# Worked problem: N atoms recombining in a silicon nitride hole

## Problem

A round hole in silicon nitride has diameter $w$ = 50 nm and depth $L$ = 2000 nm, so its aspect ratio is $A=L/w$ = 40. Nitrogen atoms of mass $m$ = 14.007 amu share the wall temperature $T$ = 350 K. Their density in the plane of the mouth is $n_0$ = 1.0 × 10¹³ cm⁻³.

An atom is lost by recombination with probability $s$ = 0.001 per sidewall impact, and reacts with probability $S$ = 0.02 per floor impact. Both probabilities are assumed, so the results belong to this model hole.

Find:

1. the penetration length;
2. the density and reaction flux at the floor;
3. the share of all consumed atoms that react at the floor;
4. the aspect ratio at which the floor density is $n_0/2$.

## Solution

**Premises.** Transport is steady and collisionless, and surviving atoms leave the walls by the cosine law. The probabilities are independent of density and satisfy $s,S\ll1$, so we take the impact flux as $n\bar v/4$. The depth and penetration length are large compared with $w$, and we apply Knudsen's long-tube diffusion coefficient $D$ along the whole hole:

$\bar v=\sqrt{8k_BT/(\pi m)}$ = 727 m/s, and $D=\bar v w/3$ = 0.121 cm²/s.

**1. Penetration length.** Let $z$ run downward from the mouth. In a slice $dz$, net diffusive inflow equals sidewall loss:

$$\frac{\pi w^2}{4}D\,n''\,dz=\pi w\,\frac{s\bar v n}{4}\,dz .$$

Inserting $D$ gives

$$n''=\frac{n}{\lambda^2},\qquad \lambda=\frac{w}{\sqrt{3s}} .$$

Thus $\lambda$ = 50 nm / 0.0548 = 913 nm, or 18.3 diameters.

**2. Floor density and flux.** At the floor, where the density is $n_L$, the diffusive flux equals the reaction flux:

$$-D\,n'(L)=J_L=\frac{S\bar v n_L}{4} .$$

The solution with this value and slope is

$$n(z)=n_L\left[\cosh\frac{L-z}{\lambda}+b\sinh\frac{L-z}{\lambda}\right],\qquad b=\frac{S\bar v\lambda}{4D}=\frac S4\sqrt{\frac3s} .$$

Setting $n(0)=n_0$ and $p=L/\lambda=A\sqrt{3s}$ yields

$$\boxed{\frac{n_L}{n_0}=\frac{1}{\cosh p+\dfrac S4\sqrt{\dfrac3s}\,\sinh p}}$$

At fixed $s$ and $S$, the ratio depends on the hole's dimensions through $A$ alone.

Here $p$ = 2.19 and $b$ = 0.274, so $n_L/n_0$ = 0.174 and $n_L$ = 1.74 × 10¹² cm⁻³. The reaction flux is

$J_L$ = (0.02/4) × (7.27 × 10⁴ cm/s) × (1.74 × 10¹² cm⁻³) = 6.34 × 10¹⁴ cm⁻² s⁻¹.

For $s\to0$ the ratio tends to $1/(1+3SA/4)$ = 0.625. Sidewall recombination therefore lowers the floor flux by a factor of 3.59 at the same $n_0$.

**3. Share of the floor.** The net flux through the mouth supplies all losses:

$$J_0=-D\,n'(0)=\frac{Dn_L}{\lambda}(\sinh p+b\cosh p).$$

Mouth and floor have equal areas, and $J_L=Dn_Lb/\lambda$, so the floor's share is

$$\frac{J_L}{J_0}=\frac{b}{\sinh p+b\cosh p} .$$

With $J_0$ = 1.31 × 10¹⁶ cm⁻² s⁻¹, the floor takes 4.8 % and the sidewall 95.2 %.

**4. Half-density aspect ratio.** With $u=e^p$, the condition $\cosh p+b\sinh p=2$ becomes

$$(1+b)u^2-4u+(1-b)=0 .$$

The left side equals $-2$ at $u=1$, so the larger root is the one with $p>0$:

$$A_{1/2}=\frac{1}{\sqrt{3s}}\ln\frac{2+\sqrt{3+b^2}}{1+b} .$$

This gives $A_{1/2}$ = 19.7, a depth of 986 nm at the given diameter.

The aspect ratio $A$ is varied in the plot of $n_L/n_0$, for three sidewall probabilities $s$ and the limit $s\to0$, with $S$ = 0.02 held fixed. Without sidewall loss the floor density falls slowly and reaches $n_0/2$ only at $A$ = 66.7, whereas the curve for the given $s$ = 0.001 crosses that level at 19.7. Once the depth exceeds $\lambda$ the fall is nearly exponential, close to a straight line on the logarithmic axis, and it is steeper the larger $s$ is.

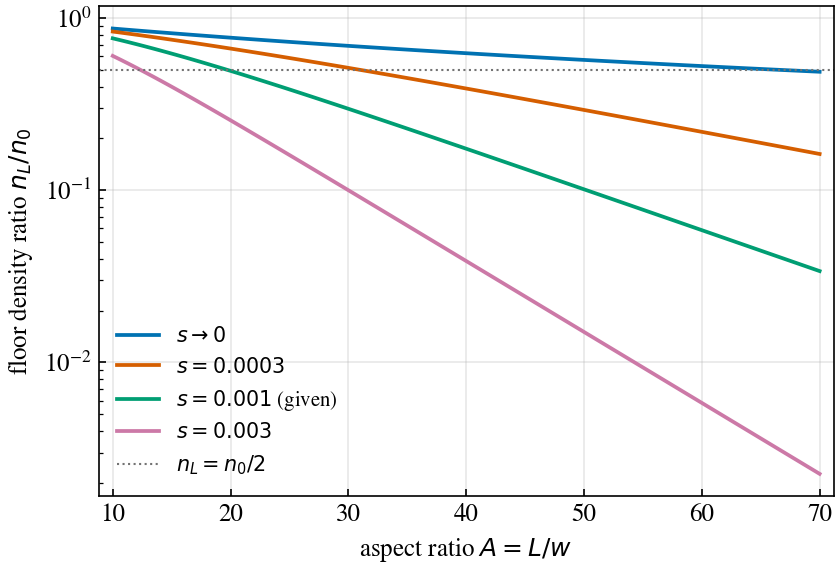

